\section*{Entrainment velocity for a co-rotating wafer and platen}

The velocities $\mathbf U_w$ of a wafer face and $\mathbf U_p$ of the polishing pad beneath it define the sliding velocity $\mathbf V$ and the entrainment velocity $\mathbf U_e$:
\begin{equation}\label{eq:def}
\mathbf V=\mathbf U_p-\mathbf U_w,\qquad \mathbf U_e=\tfrac12\,(\mathbf U_w+\mathbf U_p).
\end{equation}
When wafer and platen turn at the same rate and in the same sense, $\mathbf V$ is uniform over the wafer and $\mathbf U_e$ is not. The slurry pressure under a steadily tilted wafer is generated by $\mathbf U_e$.

\subsection*{Conventions and premises}

Velocities refer to the machine frame, in which the platen axis and the wafer centre are at rest. The vertical unit vector $\hat{\mathbf z}$ points from pad to wafer, and rotation rates are positive in the right-handed sense about it. The horizontal position $\boldsymbol\rho=(x,y)$ is measured from the wafer centre, and the horizontal vector $\mathbf d$ runs from the platen axis to the wafer centre. The $x$ axis lies along $\mathbf d$ and the $y$ axis along $\hat{\mathbf z}\times\mathbf d$. The gradient $\nabla$ and the velocities in \eqref{eq:def} are horizontal. The results hold under four premises.

\begin{enumerate}
\item The pad is a rigid, smooth, impermeable plane $z=0$. It extends under the whole wafer and turns with the platen at the constant rate $\omega_p$.
\item The wafer face is a rigid flat disc of radius $R$, separated from the pad by the gap
\begin{equation}\label{eq:gap}
h=h_0+\mathbf s\cdot\boldsymbol\rho>0 .
\end{equation}
The carrier holds $h_0$ and the slope vector $\mathbf s=(s_x,s_y)$, of magnitude $s$, constant in the machine frame. The wafer spins in its own plane, that is, about the normal through its centre, at the constant rate $\omega_w$.
\item The slurry is an incompressible Newtonian liquid of constant viscosity $\mu$ and kinematic viscosity $\nu$. It fills the gap and does not slip on either surface. Its pressure $p$, measured from the ambient hydrostatic pressure, vanishes at the rim.
\item The film is treated in the lubrication limit: $h_0/R\ll1$, $s\ll1$ and $\mathrm{Re}^*=Uh_0^2/(\nu R)\ll1$, where $U$ is the largest surface speed. Inertia, viscous terms with horizontal derivatives and geometric corrections of relative order $s^2$ are dropped.
\end{enumerate}

\subsection*{Statement}

The film pressure obeys the Reynolds equation in the form
\begin{equation}\label{eq:reynolds}
\nabla\cdot(h^3\nabla p)=6\mu\,(\mathbf U_w+\mathbf U_p)\cdot\nabla h=12\mu\,\mathbf U_e\cdot\nabla h .
\end{equation}
At equal rates, $\omega_w=\omega_p=\omega>0$,
\begin{equation}\label{eq:main}
\mathbf V=\omega\,\hat{\mathbf z}\times\mathbf d,\qquad
\mathbf U_e=\omega\,\hat{\mathbf z}\times\left(\boldsymbol\rho+\tfrac12\mathbf d\right).
\end{equation}
The sliding speed is $\omega d$ at every point. The entrainment field is a rigid rotation about the midpoint between the platen axis and the wafer centre, and over the wafer its magnitude spans
\begin{equation}\label{eq:range}
\omega\max\left(0,\tfrac12d-R\right)\le|\mathbf U_e|\le\omega\left(\tfrac12d+R\right).
\end{equation}
The varying part of $\mathbf U_e$ adds no net load but produces a tilting moment. To first order in $\varepsilon=sR/h_0$, the pressure at equal rates is
\begin{equation}\label{eq:pressure}
p=\frac{3\mu\omega}{2h_0^3}\,(R^2-\rho^2)\,\bigl[s_xy-s_y(x+d)\bigr],
\end{equation}
and its load $F$ and first moment $\mathbf M$ are
\begin{equation}\label{eq:load}
F=\int p\,dA=-\frac{3\pi\mu R^4}{4h_0^3}\,\mathbf V\cdot\mathbf s,\qquad
\mathbf M=\int\boldsymbol\rho\,p\,dA=\frac{\pi\mu\omega R^6}{8h_0^3}\,\hat{\mathbf z}\times\mathbf s .
\end{equation}

\subsection*{Proof}

\paragraph{1. Surface velocities.}
The pad point under $\boldsymbol\rho$ lies at $\boldsymbol\rho+\mathbf d$ from the platen axis. It has no vertical velocity, and its horizontal velocity is
\begin{equation}\label{eq:up}
\mathbf U_p=\omega_p\,\hat{\mathbf z}\times(\boldsymbol\rho+\mathbf d).
\end{equation}
By \eqref{eq:gap} the wafer face has the unit normal $\mathbf n=(\hat{\mathbf z}-\mathbf s)/\sqrt{1+s^2}$, and a point of the face lies at $\mathbf r=\boldsymbol\rho+(\mathbf s\cdot\boldsymbol\rho)\hat{\mathbf z}$ from its centre. The velocity of that point is
\begin{equation}\label{eq:spin}
\omega_w\,\mathbf n\times\mathbf r=\frac{\omega_w}{\sqrt{1+s^2}}
\Bigl\{\hat{\mathbf z}\times\bigl[\boldsymbol\rho+(\mathbf s\cdot\boldsymbol\rho)\,\mathbf s\bigr]
+\bigl[(\hat{\mathbf z}\times\boldsymbol\rho)\cdot\mathbf s\bigr]\,\hat{\mathbf z}\Bigr\}.
\end{equation}
When corrections of relative order $s^2$ are dropped, the face projects onto the disc $\rho\le R$, and the horizontal and vertical parts of \eqref{eq:spin} become
\begin{equation}\label{eq:uw}
\mathbf U_w=\omega_w\,\hat{\mathbf z}\times\boldsymbol\rho,\qquad
w_w=\mathbf U_w\cdot\mathbf s=\mathbf U_w\cdot\nabla h .
\end{equation}
Each point of the wafer thus rises and falls as it travels round the inclined plane. Since $\hat{\mathbf z}\times\boldsymbol\rho=(-y,x)$ has no divergence, $\nabla\cdot\mathbf U_w=\nabla\cdot\mathbf U_p=0$.

\paragraph{2. Flow across the gap.}
Let $\mathbf u$ be the horizontal and $w$ the vertical velocity of the slurry. Under premises 3 and 4 the Navier--Stokes equations reduce to
\begin{equation}
\frac{\partial p}{\partial z}=0,\qquad \mu\,\frac{\partial^2\mathbf u}{\partial z^2}=\nabla p .
\end{equation}
Because $p$ does not depend on $z$, the second equation can be integrated twice. The conditions $\mathbf u=\mathbf U_p$ at $z=0$ and $\mathbf u=\mathbf U_w$ at $z=h$ fix the constants:
\begin{equation}
\mathbf u=\frac{z(z-h)}{2\mu}\,\nabla p+\mathbf U_p+(\mathbf U_w-\mathbf U_p)\,\frac zh .
\end{equation}
With $\int_0^h z(z-h)\,dz=-h^3/6$ and $\int_0^h(z/h)\,dz=h/2$, the volume flux per unit width is
\begin{equation}\label{eq:flux}
\mathbf q=\int_0^h\mathbf u\,dz=-\frac{h^3}{12\mu}\,\nabla p+h\,\mathbf U_e .
\end{equation}
The entrainment velocity is therefore the depth average of the flow that the two surfaces drag along.

\paragraph{3. Conservation of volume.}
Integrate the incompressibility condition $\nabla\cdot\mathbf u+\partial w/\partial z=0$ across the gap, with $w=0$ on the pad and $w=w_w$ on the wafer. This gives $\int_0^h\nabla\cdot\mathbf u\,dz=-w_w$. Leibniz's rule for the variable upper limit then yields
\begin{equation}\label{eq:cont}
\nabla\cdot\mathbf q=\int_0^h\nabla\cdot\mathbf u\,dz+\mathbf U_w\cdot\nabla h=\mathbf U_w\cdot\nabla h-w_w .
\end{equation}
A material point of the wafer face stays on the surface $z=h$, so for any motion of the face
\begin{equation}\label{eq:kin}
w_w=\frac{\partial h}{\partial t}+\mathbf U_w\cdot\nabla h .
\end{equation}
Hence $\nabla\cdot\mathbf q=-\partial h/\partial t$. Inserting \eqref{eq:flux} and using $\nabla\cdot\mathbf U_e=0$ gives
\begin{equation}\label{eq:general}
\nabla\cdot(h^3\nabla p)=12\mu\left(\mathbf U_e\cdot\nabla h+\frac{\partial h}{\partial t}\right).
\end{equation}

\paragraph{4. The steady tilt.}
Comparison of \eqref{eq:uw} with \eqref{eq:kin} shows that spin in the wafer's own plane leaves $\partial h/\partial t=0$, in agreement with premise 2. Equation \eqref{eq:general} then becomes \eqref{eq:reynolds}.

The sum of the velocities appears because of the vertical motion $w_w$. Eliminating $\partial h/\partial t$ with \eqref{eq:kin} turns the right side of \eqref{eq:general} into $6\mu\,\mathbf V\cdot\nabla h+12\mu\,w_w$. The first term contains the difference $\mathbf U_p-\mathbf U_w$. The second equals $12\mu\,\mathbf U_w\cdot\nabla h$ by \eqref{eq:uw} and converts that difference into the sum.

\paragraph{5. Equal rates.}
Subtracting and averaging the horizontal velocities \eqref{eq:up} and \eqref{eq:uw} gives
\begin{equation}\label{eq:rates}
\begin{aligned}
\mathbf V&=\hat{\mathbf z}\times\bigl[\omega_p\mathbf d+(\omega_p-\omega_w)\boldsymbol\rho\bigr],\\
\mathbf U_e&=\tfrac12\,\hat{\mathbf z}\times\bigl[\omega_p\mathbf d+(\omega_p+\omega_w)\boldsymbol\rho\bigr].
\end{aligned}
\end{equation}
Uniform sliding requires $\omega_w=\omega_p$, whereas uniform entrainment requires $\omega_w=-\omega_p$. With a turning platen the two conditions cannot both be met. Setting both rates equal to $\omega$ in \eqref{eq:rates} proves \eqref{eq:main}.

The speed $|\mathbf U_e|$ is then $\omega$ times the distance from the point $\boldsymbol\rho=-\mathbf d/2$. On the disc the greatest such distance is $d/2+R$. The least is $d/2-R$ if $d>2R$, and zero otherwise, because the point then lies under the wafer. This proves \eqref{eq:range}.

\paragraph{6. The varying part carries no load.}
By \eqref{eq:main}, $2\mathbf U_e=\mathbf V+2\omega\,\hat{\mathbf z}\times\boldsymbol\rho$. Equation \eqref{eq:reynolds} is linear in $p$, so $p=p_V+p_\omega$, where both parts vanish at the rim and
\begin{equation}\label{eq:split}
\nabla\cdot(h^3\nabla p_V)=6\mu\,\mathbf V\cdot\mathbf s,\qquad
\nabla\cdot(h^3\nabla p_\omega)=12\mu\omega\,(\hat{\mathbf z}\times\boldsymbol\rho)\cdot\mathbf s .
\end{equation}
Each solution is unique. Indeed, the difference $\delta$ of two solutions satisfies the homogeneous equation; multiplying by $\delta$ and integrating by parts gives $\int h^3|\nabla\delta|^2\,dA=0$, so $\delta$ is constant and equal to its rim value, zero.

Now reflect the disc in the line through its centre parallel to $\mathbf s$. The reflection preserves the disc and $h$, and it reverses the sign of $(\hat{\mathbf z}\times\boldsymbol\rho)\cdot\mathbf s$. By uniqueness $p_\omega$ is odd under this reflection, and so $\int p_\omega\,dA=0$. The argument holds for every $\varepsilon<1$, that is, for every tilt that keeps the gap open.

\paragraph{7. Pressure at small tilt.}
The sources in \eqref{eq:split} are of first order in $\varepsilon$, and $h^3=h_0^3[1+O(\varepsilon)]$. To first order the operator on the left is therefore $h_0^3\nabla^2$. Direct differentiation gives
\begin{equation}
\nabla^2(R^2-\rho^2)=-4,\qquad
\nabla^2\bigl[(\mathbf a\cdot\boldsymbol\rho)(R^2-\rho^2)\bigr]=-8\,\mathbf a\cdot\boldsymbol\rho
\end{equation}
for any constant horizontal vector $\mathbf a$, and both differentiated functions vanish at the rim. Since $\mathbf V\cdot\mathbf s=\omega d s_y$ and $(\hat{\mathbf z}\times\boldsymbol\rho)\cdot\mathbf s=s_yx-s_xy$, the solutions are
\begin{equation}\label{eq:parts}
p_V=-\frac{3\mu\omega d s_y}{2h_0^3}\,(R^2-\rho^2),\qquad
p_\omega=\frac{3\mu\omega}{2h_0^3}\,(s_xy-s_yx)(R^2-\rho^2).
\end{equation}
Their sum is \eqref{eq:pressure}. In polar coordinates,
\begin{equation}
\int(R^2-\rho^2)\,dA=\frac{\pi R^4}{2},\qquad
\int x^2(R^2-\rho^2)\,dA=\int y^2(R^2-\rho^2)\,dA=\frac{\pi R^6}{12},
\end{equation}
while integrands odd in $x$ or $y$ contribute nothing. Thus $p_V$ supplies $F$ and $p_\omega$ supplies $\mathbf M$, with the values \eqref{eq:load}. This completes the proof.

\subsection*{A gap that narrows along the sliding direction}

Take $s_x=0$, $s_y=-s$ and $d>R$. The first-order pressure \eqref{eq:pressure} is proportional to $(R^2-\rho^2)(x+d)$ and is positive throughout the interior of the disc. Its maximum lies on $y=0$, where the vanishing of the $x$ derivative requires $3x^2+2dx-R^2=0$. The centre of pressure $x_c=M_x/F$ and the position $x_m$ of the maximum are therefore
\begin{equation}\label{eq:centre}
x_c=\frac{R^2}{6d},\qquad x_m=\frac{\sqrt{d^2+3R^2}-d}{3}.
\end{equation}
Both lie on the side of the wafer away from the platen axis, where entrainment is faster. At this order neither depends on viscosity, gap, tilt or rotation rate.

\subsection*{Numerical illustration}

A SiC wafer of diameter 150 mm and its platen both turn at 2.5 revolutions per second, so that $\omega$ is 15.7 rad/s. The centre offset is 200 mm. The model film has an assumed viscosity of 0.001 Pa\,s, an assumed density of 1000 kg/m$^3$ and an assumed central gap of 20 $\mu$m. The gap is assumed to narrow along $y$ by 1 $\mu$m between centre and rim. The wafer is taken as rigid, so no material property of SiC enters, and the pressures are those of the model.

With $U=\omega(d+R)$, the parameters of the premises are as follows: $h_0/R$ is 2.67 × 10⁻⁴, $s$ is 1.33 × 10⁻⁵, $\mathrm{Re}^*$ is 0.023 and $\varepsilon$ is 0.050.

The sliding speed is 3.14 m/s everywhere. The entrainment speed is 1.57 m/s at the wafer centre. By \eqref{eq:range} it runs from 0.393 m/s at the rim point nearest the platen axis to 2.75 m/s at the farthest, a ratio of 7.0. On the diameter $y=0$ all horizontal surface velocities are parallel to the $y$ axis. The table gives their $y$ components, the pressure \eqref{eq:pressure} and its part $p_V$ from \eqref{eq:parts}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $U_w$ (m/s) & $U_p$ (m/s) & $U_e$ (m/s) & $p$ (kPa) & $p_V$ (kPa)\\
\hline
$-R$ & $-1.18$ & 1.96 & 0.39 & 0 & 0\\
$-R/2$ & $-0.59$ & 2.55 & 0.98 & 26.9 & 33.1\\
$0$ & 0 & 3.14 & 1.57 & 44.2 & 44.2\\
$R/2$ & 0.59 & 3.73 & 2.16 & 39.3 & 33.1\\
$R$ & 1.18 & 4.32 & 2.75 & 0 & 0\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:load} the film carries 390 N, a mean pressure of 22.1 kPa. By \eqref{eq:centre} the pressure peaks 12.8 mm outward of the wafer centre, where it is 45.6 kPa, and the centre of pressure lies 4.69 mm outward. The film pressure therefore exerts a tilting moment of 1.83 N\,m about the $y$ axis, which at this order comes entirely from the variation of the entrainment velocity over the wafer.

The split $p=p_V+p_\omega$ of step 6 is plotted along the diameter $y=0$, from the first-order solutions \eqref{eq:parts} with the values above ($d$ = 200 mm, $\varepsilon$ = 0.050). The part $p_V$ is even in $x$ and carries the whole load, whereas $p_\omega$ is odd: it lowers the pressure on the side nearer the platen axis ($x<0$) and raises it equally on the far side, by up to 6.4 kPa. This produces the tilting moment and moves the maximum of the sum 12.8 mm outward.

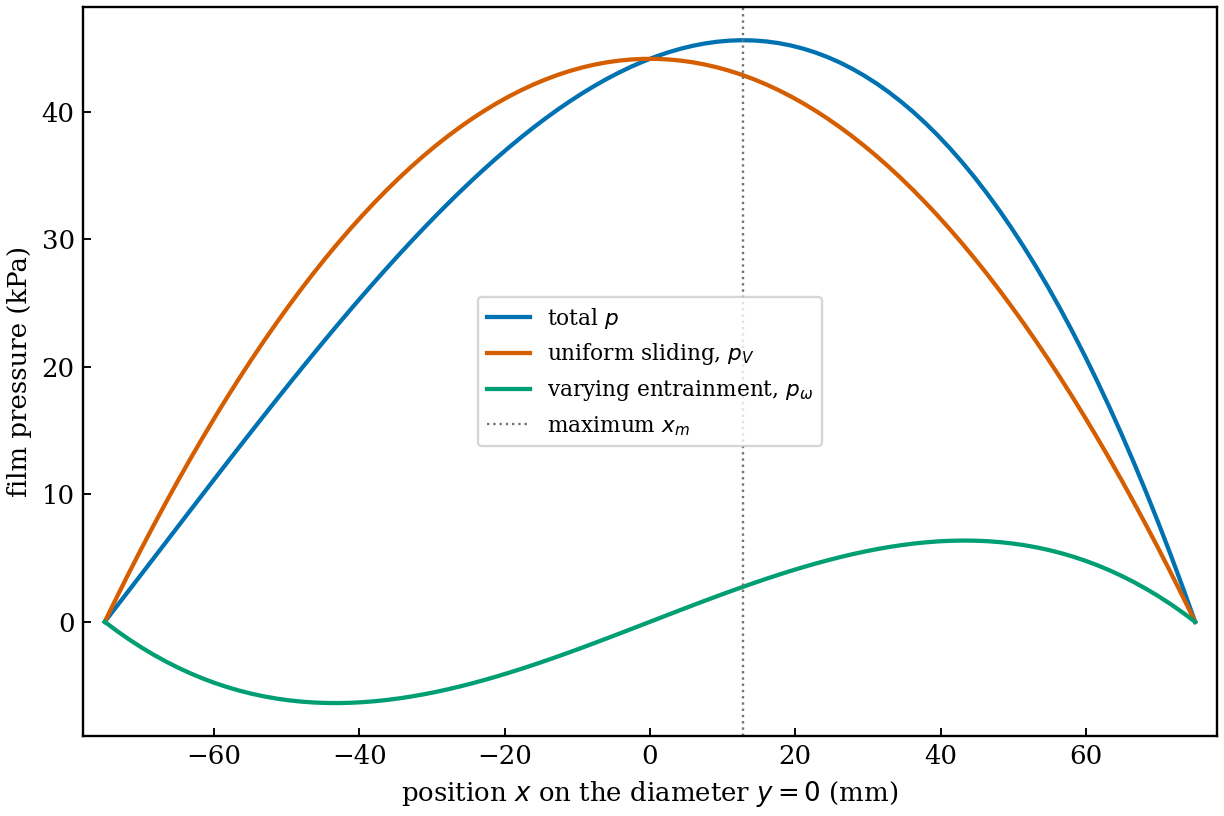

